# Pippard relations at a Curie point that falls under pressure

## Problem

An isotropic ferromagnet in zero magnetic field is held at temperature $T$ and hydrostatic pressure $p$. All extensive quantities refer to one mole. The Gibbs energy obeys $dG=-S\,dT+V\,dp$, and the heat capacity, the volume expansion coefficient and the isothermal compressibility are

$$
C_p=T\left(\frac{\partial S}{\partial T}\right)_p,\qquad
\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_p,\qquad
\kappa_T=-\frac1V\left(\frac{\partial V}{\partial p}\right)_T .
$$

The Curie points form a smooth line $T=T_\lambda(p)$, the lambda line, across which $S$ and $V$ are continuous and at which $C_p$ diverges. Its slope, the inverse slope and the distance of a state from the line are written

$$
q=\frac{dT_\lambda}{dp}\neq0,\qquad
\gamma=\left(\frac{dp}{dT}\right)_\lambda=\frac1q,\qquad
\theta=T-T_\lambda(p).
$$

Near the line the Gibbs energy is taken to be the sum of a regular part and an anomalous part,

$$
G=G_r(T,p)+g(\theta,p),\qquad
g=b_\pm(p)\,|\theta|^{2-a}+b_0(p)\,\theta^2 . \tag{1}
$$

Here $G_r$, $b_\pm$ and $b_0$ are smooth functions. The upper sign belongs to the paramagnetic side, $\theta>0$, and the lower sign to the ferromagnetic side, $\theta<0$. The heat-capacity exponent is called $a$, to keep it apart from the expansion coefficient, and it lies in the range $0<a<1/2$.

Pressure is counted from the working isobar, $p=0$, on which $T_\lambda(0)=T_c$. At the point $(T_c,0)$ the regular part by itself gives the volume $V_c$, the heat capacity $C_r$, the expansion coefficient $\alpha_r$ and the compressibility $\kappa_r$. With $t=\theta/T_c$, the heat capacity on the working isobar is

$$
C_p=\frac{T}{T_c}\,\bigl[C_r+c(t)\bigr],\qquad
c(t)=B_\pm|t|^{-a}-B_0 , \tag{2}
$$

where the term in $C_r$ comes from $G_r$ and the term in $c(t)$ from $g$.

**Data.** The model is given the Curie temperature of gadolinium, $T_c=$ 293 K (compiled value, Arale Brännvall 2024). The mean linear expansion coefficient of polycrystalline gadolinium is 9.4 ppm/K at 373 K (compiled value, Wikipedia). It is assumed that three times this value serves as the regular volume coefficient at $T_c$, so that $\alpha_r=$ 28.2 ppm/K. The remaining parameters are assumed, and the numerical results are therefore those of the model and not measured properties of gadolinium.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Slope of the lambda line at $p=0$ | $q$ | −15 K/GPa |
| Molar volume at the transition | $V_c$ | 20 cm³/mol |
| Regular heat capacity | $C_r$ | 30 J/(mol K) |
| Regular compressibility | $\kappa_r$ | 0.025 GPa⁻¹ |
| Exponent | $a$ | 0.1 |
| Amplitude above $T_c$ | $B_+$ | 10 J/(mol K) |
| Amplitude below $T_c$ | $B_-$ | 15 J/(mol K) |
| Constant in the anomaly | $B_0$ | 10 J/(mol K) |

**Tasks.**

(a) By differentiating $S$ and $V$ along lines parallel to the lambda line, relate $C_p$ to $\alpha$ and $\alpha$ to $\kappa_T$.

(b) Show from Eq. (1) that both relations become linear as $\theta\to0$.

(c) Evaluate the slopes and intercepts of the two straight lines.

(d) Use the lines to find $\alpha$ and $\kappa_T$ at 1 K, 0.1 K and 0.01 K on either side of $T_c$. At what temperatures does $\alpha$ change sign?

(e) Find the limits of the heat capacity at constant volume, $C_V$, and of the adiabatic compressibility, $\kappa_S$, as $T\to T_c$ on the working isobar.

(f) The data leave open how the amplitudes in Eq. (1) depend on pressure. Construct a Gibbs energy that reproduces the data and has amplitudes proportional to $1+\beta p$, with an assumed $\beta=$ 0.1 GPa⁻¹. Use it to find the errors of the results of (d).

## Solution

### (a) Differentiation parallel to the lambda line

A line of constant $\theta$ is the lambda line displaced along the temperature axis. On it $dT=q\,dp$, or $dp=\gamma\,dT$, with $\gamma$ taken at the pressure of the state considered. For $\theta\neq0$ such a line stays within one phase, where $G$ is smooth. The chain rule then gives, for any state function $f$,

$$
\left(\frac{\partial f}{\partial T}\right)_\theta
=\left(\frac{\partial f}{\partial T}\right)_p
+\gamma\left(\frac{\partial f}{\partial p}\right)_T . \tag{3}
$$

Denote the derivatives of entropy and volume along the parallel line by

$$
s\equiv\left(\frac{\partial S}{\partial T}\right)_\theta,\qquad
w\equiv\left(\frac{\partial V}{\partial T}\right)_\theta .
$$

For $f=S$ the first term of Eq. (3) is $C_p/T$. The second follows from the Maxwell relation $(\partial S/\partial p)_T=-(\partial V/\partial T)_p=-V\alpha$. For $f=V$ the two partial derivatives are $V\alpha$ and $-V\kappa_T$. Hence

$$
s=\frac{C_p}{T}-\gamma V\alpha,\qquad
w=V\alpha-\gamma V\kappa_T . \tag{4}
$$

Solving the first equation for $C_p$ and the second for $\alpha$ gives

$$
C_p=TV\alpha\left(\frac{dp}{dT}\right)_\lambda+T\left(\frac{\partial S}{\partial T}\right)_\theta,\qquad
\alpha=\kappa_T\left(\frac{dp}{dT}\right)_\lambda+\frac1V\left(\frac{\partial V}{\partial T}\right)_\theta . \tag{5}
$$

These identities hold at every state off the line, provided that $q$ is finite and different from zero. Their derivation has made no use of the form of $g$. To turn them into linear relations, one has to show that $s$ and $w$ tend to finite limits while $C_p$, $\alpha$ and $\kappa_T$ diverge.

### (b) The asymptotic straight lines

Let subscripts on $g$ denote partial derivatives, with $\theta$ and $p$ as the independent variables. Since $(\partial\theta/\partial T)_p=1$ and $(\partial\theta/\partial p)_T=-q$, Eq. (1) gives

$$
S=S_r-g_\theta,\qquad V=V_r+g_p-q\,g_\theta , \tag{6}
$$

where $S_r=-\partial G_r/\partial T$ and $V_r=\partial G_r/\partial p$. The derivative $g_\theta$ vanishes on the line as $|\theta|^{1-a}$, and $g_p$ vanishes as $|\theta|^{2-a}$. Thus $S$ and $V$ are continuous, and on the line they equal $S_r$ and $V_r$.

A further derivative at constant $p$ or at constant $T$ changes $\theta$ and produces $g_{\theta\theta}$, which diverges as $|\theta|^{-a}$. This quantity enters the three response functions in the combinations

$$
\frac{C_p}{T}=-g_{\theta\theta}+\dots,\qquad
V\alpha=-q\,g_{\theta\theta}+\dots,\qquad
V\kappa_T=-q^2g_{\theta\theta}+\dots,
$$

where the dots stand for terms that stay finite.

A derivative at constant $\theta$, on the other hand, acts on the amplitudes and on $q$ and leaves the powers of $|\theta|$ unchanged. Applying $(\partial/\partial T)_\theta=\gamma\,(\partial/\partial p)_\theta$ to Eq. (6) gives

$$
s=s_r-\gamma\,g_{\theta p},\qquad
w=w_r+\gamma\left(g_{pp}-q\,g_{\theta p}-\frac{dq}{dp}\,g_\theta\right), \tag{7}
$$

in which $s_r$ and $w_r$ are the derivatives of $S_r$ and $V_r$ along the parallel line. The divergent quantity $g_{\theta\theta}$ is absent. Every term that contains $g$ vanishes at least as fast as $|\theta|^{1-a}$, and the smooth functions $s_r$ and $w_r$ differ from their values on the line by terms of order $\theta$. Because $S=S_r$ and $V=V_r$ on the line, those values are the derivatives of the full entropy and volume along it:

$$
s\to s_\lambda=\left(\frac{dS}{dT}\right)_\lambda,\qquad
w\to w_\lambda=\left(\frac{dV}{dT}\right)_\lambda .
$$

It remains to replace the factors $V$ and $T$ by their values at the transition. By Eq. (6), $V-V_c$ is of order $|t|^{1-a}$ on the working isobar. Replacing $V\alpha$ by $V_c\alpha$ therefore makes an error of order $|t|^{1-2a}$, which vanishes because $a<1/2$. Equation (4) becomes

$$
\frac{C_p}{T}=\gamma V_c\,\alpha+s_\lambda+O\!\left(|t|^{1-2a}\right),\qquad
\alpha=\gamma\,\kappa_T+\frac{w_\lambda}{V_c}+O\!\left(|t|^{1-a}\right). \tag{8}
$$

Replacing $C_p/T$ by $C_p/T_c$ adds an error of order $|t|^{1-a}$. The result is the pair of **Pippard relations**,

$$
\boxed{\;C_p\simeq T_cV_c\left(\frac{dp}{dT}\right)_\lambda\alpha+T_c\left(\frac{dS}{dT}\right)_\lambda,\qquad
\alpha\simeq\left(\frac{dp}{dT}\right)_\lambda\kappa_T+\frac1{V_c}\left(\frac{dV}{dT}\right)_\lambda\;} \tag{9}
$$

where $\simeq$ means that the difference between the two sides tends to zero at the transition.

A plot of $C_p$ against $\alpha$, and a plot of $\alpha$ against $\kappa_T$, thus approach straight lines. Neither the exponent nor the amplitudes appear in the slopes and intercepts. The limits $s_\lambda$ and $w_\lambda$ are the same from both sides, so the ferromagnetic and paramagnetic branches approach the same line even though $B_+\neq B_-$.

The argument also goes through for $a=0$, where the response functions have finite jumps in place of divergences. Subtracting Eq. (9) on one side from Eq. (9) on the other then removes the intercepts and leaves the Ehrenfest relations, $\Delta C_p=T_cV_c\gamma\,\Delta\alpha$ and $\Delta\alpha=\gamma\,\Delta\kappa_T$.

### (c) Slopes and intercepts

The slope of $\alpha$ against $\kappa_T$ is

$\gamma=1/q=$ −6.67 × 10⁷ Pa/K.

With 1 Pa m³ = 1 J, the slope of $C_p$ against $\alpha$ is

$T_cV_c\gamma=$ (293 K)(2.00 × 10⁻⁵ m³/mol)(−6.67 × 10⁷ Pa/K) = −3.91 × 10⁵ J/mol.

Multiplied by an expansion coefficient in K⁻¹, this gives a heat capacity in J/(mol K), as required. Both slopes are negative because the Curie temperature falls under pressure.

Part (b) showed that the intercepts are fixed by the regular part of $G$. Equation (4), applied to $G_r$ at $(T_c,0)$, gives

$$
s_\lambda=\frac{C_r}{T_c}-\gamma V_c\alpha_r,\qquad
\frac{w_\lambda}{V_c}=\alpha_r-\gamma\kappa_r . \tag{10}
$$

The two terms of $s_\lambda$ are

$C_r/T_c=$ (30 J/(mol K))/(293 K) = 0.1024 J/(mol K²),

$-\gamma V_c\alpha_r=$ (6.67 × 10⁷ Pa/K)(2.00 × 10⁻⁵ m³/mol)(2.82 × 10⁻⁵ K⁻¹) = 0.0376 J/(mol K²).

Their sum is $s_\lambda=$ 0.140 J/(mol K²), so the intercept of the first line is $T_cs_\lambda=$ 41.0 J/(mol K). For the second line,

$-\gamma\kappa_r=$ (6.67 × 10⁷ Pa/K)(2.50 × 10⁻¹¹ Pa⁻¹) = 0.001667 K⁻¹.

Adding $\alpha_r$ gives the intercept $w_\lambda/V_c=$ 0.001695 K⁻¹, and hence $w_\lambda=$ 3.39 × 10⁻⁸ m³/(mol K). This intercept is 60 times $\alpha_r$. A step toward higher temperature along this lambda line is also a step toward lower pressure, and the decompression term $-\gamma\kappa_r$ supplies most of the change in volume.

### (d) Expansion coefficient and compressibility

Drop the remainders in Eq. (8), insert $C_p/T$ from Eq. (2), and eliminate the intercepts with Eq. (10). The first line becomes $c/T_c=\gamma V_c(\alpha-\alpha_r)$ and the second $\alpha-\alpha_r=\gamma(\kappa_T-\kappa_r)$. Therefore

$$
\alpha=\alpha_r+\frac{q}{T_cV_c}\,c(t),\qquad
\kappa_T=\kappa_r+\frac{q^2}{T_cV_c}\,c(t). \tag{11}
$$

The anomaly in $\alpha$ has the sign of $qc$, whereas the anomaly in $\kappa_T$ has the sign of $c$ for either sign of the slope. In the present model $\alpha\to-\infty$ and $\kappa_T\to+\infty$ as $C_p\to+\infty$. The two coefficients are

$q/(T_cV_c)=$ (−1.50 × 10⁻⁸ K/Pa)/(0.00586 K m³/mol) = −2.56 × 10⁻⁶ mol/J,

$q^2/(T_cV_c)=$ 3.84 × 10⁻¹⁴ mol K/(J Pa).

As an example take the state 0.1 K below $T_c$, where $|t|=$ 3.41 × 10⁻⁴ and $|t|^{-a}=$ 2.222. Equation (2), with the amplitude $B_-$, gives $c=$ 23.3 J/(mol K). Then

$\alpha-\alpha_r=$ (−2.56 × 10⁻⁶ mol/J)(23.3 J/(mol K)) = −5.97 × 10⁻⁵ K⁻¹,

$\kappa_T-\kappa_r=$ (3.84 × 10⁻¹⁴ mol K/(J Pa))(23.3 J/(mol K)) = 8.96 × 10⁻¹³ Pa⁻¹.

Adding the regular parts, and treating the other five states in the same way, gives the following values.

| $T-T_c$ (K) | $c$ (J/(mol K)) | $C_p$ (J/(mol K)) | $\alpha$ (ppm/K) | $\kappa_T$ (GPa⁻¹) |
|---|---|---|---|---|
| −1 | 16.5 | 46.3 | -14.0 | 0.02563 |
| −0.1 | 23.3 | 53.3 | -31.5 | 0.02590 |
| −0.01 | 32.0 | 62.0 | -53.6 | 0.02623 |
| +0.01 | 18.0 | 48.0 | -17.8 | 0.02569 |
| +0.1 | 12.2 | 42.2 | -3.1 | 0.02547 |
| +1 | 7.6 | 37.8 | 8.6 | 0.02529 |

The three anomalies share one exponent but differ in size relative to their regular parts. At 0.01 K below $T_c$ the ratios are $c/C_r=$ 1.07, $(\alpha-\alpha_r)/\alpha_r=$ −2.90 and $(\kappa_T-\kappa_r)/\kappa_r=$ 0.0491. The anomaly reverses the sign of the thermal expansion while raising the compressibility by less than a tenth.

By Eq. (11), $\alpha$ vanishes when $c$ reaches the value

$c_0=-T_cV_c\alpha_r/q=$ 11.02 J/(mol K).

Solving $c(t)=c_0$ on each side gives

$$
|T-T_c|=T_c\left(\frac{B_\pm}{B_0+c_0}\right)^{1/a}. \tag{12}
$$

The straight lines thus place the sign changes at 10.0 K below $T_c$ and at 0.174 K above it. The ratio of the two distances is $(B_-/B_+)^{1/a}=$ 57.7. Between these temperatures $c>c_0$ and Eq. (11) gives $\alpha<0$, so in the straight-line approximation the volume has a local maximum at the lower temperature and a local minimum at the upper one.

### (e) Constant volume and constant entropy

For a system described by $G(T,p)$, the standard thermodynamic identities are

$$
C_V=C_p-\frac{TV\alpha^2}{\kappa_T},\qquad
\kappa_S=\kappa_T\,\frac{C_V}{C_p}.
$$

Both terms in $C_V$ diverge at the transition, and Eq. (4) shows how the divergences cancel. Using $V\alpha=\gamma V\kappa_T+w$ twice,

$$
\frac{(V\alpha)^2}{V\kappa_T}
=V\alpha\left(\gamma+\frac{w}{V\kappa_T}\right)
=\gamma V\alpha+\gamma w+\frac{w^2}{V\kappa_T}.
$$

Subtracting this from $C_p/T=\gamma V\alpha+s$ removes the term $\gamma V\alpha$ and leaves

$$
\frac{C_V}{T}=s-\gamma w-\frac{w^2}{V\kappa_T}. \tag{13}
$$

The last term vanishes as $\kappa_T\to\infty$. Equation (4) also gives $C_p/T=\gamma^2V\kappa_T+\gamma w+s$, so that $\kappa_T/C_p$ tends to $1/(\gamma^2T_cV_c)$. The two limits are therefore finite:

$$
C_V\to T_c\,(s_\lambda-\gamma w_\lambda),\qquad
\kappa_S\to\frac{s_\lambda-\gamma w_\lambda}{\gamma^2V_c}. \tag{14}
$$

With the results of (c),

$-\gamma w_\lambda=$ (6.67 × 10⁷ Pa/K)(3.39 × 10⁻⁸ m³/(mol K)) = 2.26 J/(mol K²),

and $s_\lambda-\gamma w_\lambda=$ 2.40 J/(mol K²). The limiting values are $C_V=$ 703 J/(mol K) and $\kappa_S=$ 0.0270 GPa⁻¹.

The states of part (d) are far from this limit of $C_V$. At 0.01 K below $T_c$, Eq. (13) with $s_\lambda$, $w_\lambda$, $V_c$ and the compressibility from Eq. (11) gives $C_V=$ 61.3 J/(mol K), compared with $C_p=$ 62.0 J/(mol K).

The last term of Eq. (13) falls to half of its regular value when $\kappa_T=2\kappa_r$. By Eq. (11) this requires $c=T_cV_c\kappa_r/q^2=$ 651 J/(mol K), which Eq. (2) reaches on the ferromagnetic side at $|t|=$ 3.6 × 10⁻¹⁷. The model's $C_V$ is thus bounded, although at the tabulated state nearest the peak it is still within two percent of $C_p$.

### (f) Comparison with a complete Gibbs energy

Take a straight lambda line, $T_\lambda=T_c+qp$, so that $t=(T-T_c-qp)/T_c$, and set

$$
G=-\frac{C_r(T-T_c)^2}{2T_c}
+V_c\,p\left[1+\alpha_r(T-T_c)-\frac{\kappa_rp}{2}\right]
-(1+\beta p)\,T_c\,\phi(t), \tag{15}
$$

$$
\phi(t)=\frac{B_\pm|t|^{2-a}}{(1-a)(2-a)}-\frac{B_0t^2}{2}.
$$

This has the form of Eq. (1), with the entropy counted from its value at $(T_c,0)$. The derivatives of $\phi$ are

$$
\phi'(t)=\operatorname{sgn}(t)\,\frac{B_\pm|t|^{1-a}}{1-a}-B_0t,\qquad
\phi''(t)=c(t).
$$

Differentiating Eq. (15) once gives

$$
S=\frac{C_r(T-T_c)}{T_c}-V_c\alpha_rp+(1+\beta p)\,\phi',
$$

$$
V=V_c\bigl[1+\alpha_r(T-T_c)-\kappa_rp\bigr]-\beta T_c\,\phi+(1+\beta p)\,q\,\phi' .
$$

Differentiating again and then setting $p=0$,

$$
\frac{C_p}{T}=\frac{C_r+c}{T_c},\qquad
V\alpha=V_c\alpha_r+\frac{q\,c}{T_c}-\beta\phi',\qquad
V\kappa_T=V_c\kappa_r+\frac{q^2c}{T_c}-2\beta q\,\phi' . \tag{16}
$$

The first of these is Eq. (2) for any $\beta$, so the heat capacity on the working isobar does not determine $\beta$. Inserting Eq. (16) into Eq. (4) gives

$$
s=s_\lambda+\gamma\beta\phi',\qquad w=w_\lambda+\beta\phi' ,
$$

in agreement with Eq. (7), since here $g_{\theta p}=-\beta\phi'$ while $g_{pp}$ and $dq/dp$ vanish. The departures of $s$ and $w$ from their limits are proportional to the anomalous entropy $\phi'$, which tends to zero as $|t|^{1-a}$.

Let $\delta\alpha$ and $\delta\kappa_T$ be the values from Eq. (16), divided by the actual volume $V$, minus the values from Eq. (11). On the ferromagnetic side they are as follows.

| $T-T_c$ (K) | $\phi'$ (J/(mol K)) | $V/V_c-1$ | $\delta\alpha$ (ppm/K) | $\delta\kappa_T$ (GPa⁻¹) |
|---|---|---|---|---|
| −1 | −0.0663 | 2.1 × 10⁻⁵ | 0.33 | −1.0 × 10⁻⁵ |
| −0.1 | −0.00922 | 4.1 × 10⁻⁶ | 0.046 | −1.5 × 10⁻⁶ |
| −0.01 | −0.00125 | 6.6 × 10⁻⁷ | 0.0063 | −2.0 × 10⁻⁷ |

The errors shrink toward the transition while the anomalies grow. At 1 K below $T_c$ their magnitudes are 0.79% of the anomaly in $\alpha$ and 1.7% of the anomaly in $\kappa_T$.

The first Pippard relation can also be read in reverse, to obtain the pressure dependence of the Curie temperature from quantities on a single isobar. By Eq. (16), the chord through two states in the plot of $V\alpha$ against $C_p/T$ has the slope

$$
\frac{\Delta(V\alpha)}{\Delta(C_p/T)}=q-\beta T_c\,\frac{\Delta\phi'}{\Delta c},
$$

where $\Delta$ now denotes the difference between the two states. For the states 0.1 K and 0.01 K below $T_c$ this slope is −15.03 K/GPa, which differs from the model's $q=$ −15 K/GPa by 0.18%.

Finally, solving $V\alpha=0$ numerically with Eq. (16) puts the two sign changes nearest the transition at 7.29 K below $T_c$ and 0.176 K above it. Relative to Eq. (12), the distance of the upper one from $T_c$ changes by 0.75% and that of the lower one by 27%. The lower sign change lies farther from the line, where $|\phi'|$ is larger, and its position depends appreciably on $\beta$. The slopes and intercepts of part (c) and the limits of part (e) contain no $\beta$ and are the same for every Gibbs energy of the form (1) that reproduces the data.

The expansion coefficient $\alpha$ on the working isobar is plotted against $|T-T_c|$ for both sides of the transition, from the straight-line result, Eq. (11), and from the complete Gibbs energy, Eq. (16), with $\beta=$ 0.1 GPa⁻¹. On each side the two curves merge as $T\to T_c$ and separate farther from the line. They cross zero almost together above $T_c$, whereas below $T_c$ the term in $\beta$ moves the crossing from a distance of 10.0 K to one of 7.29 K.

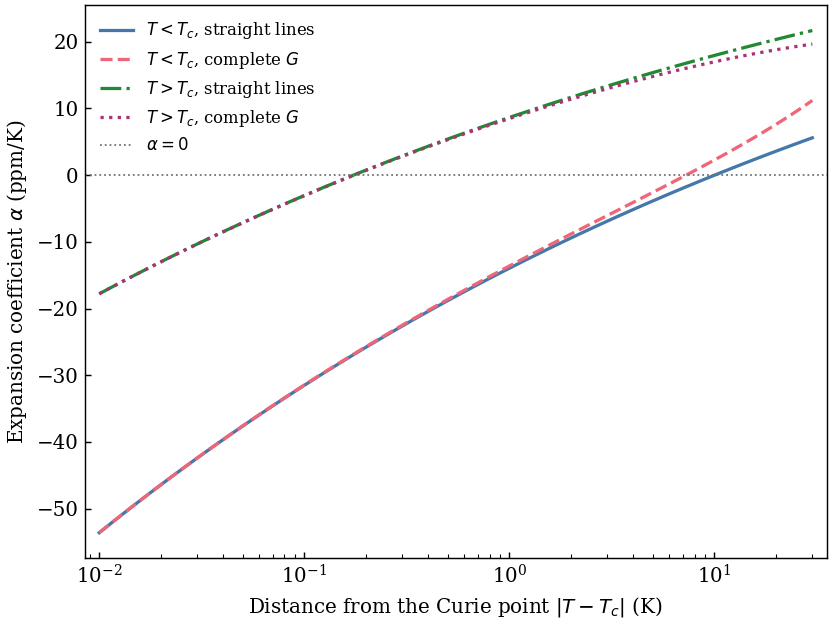

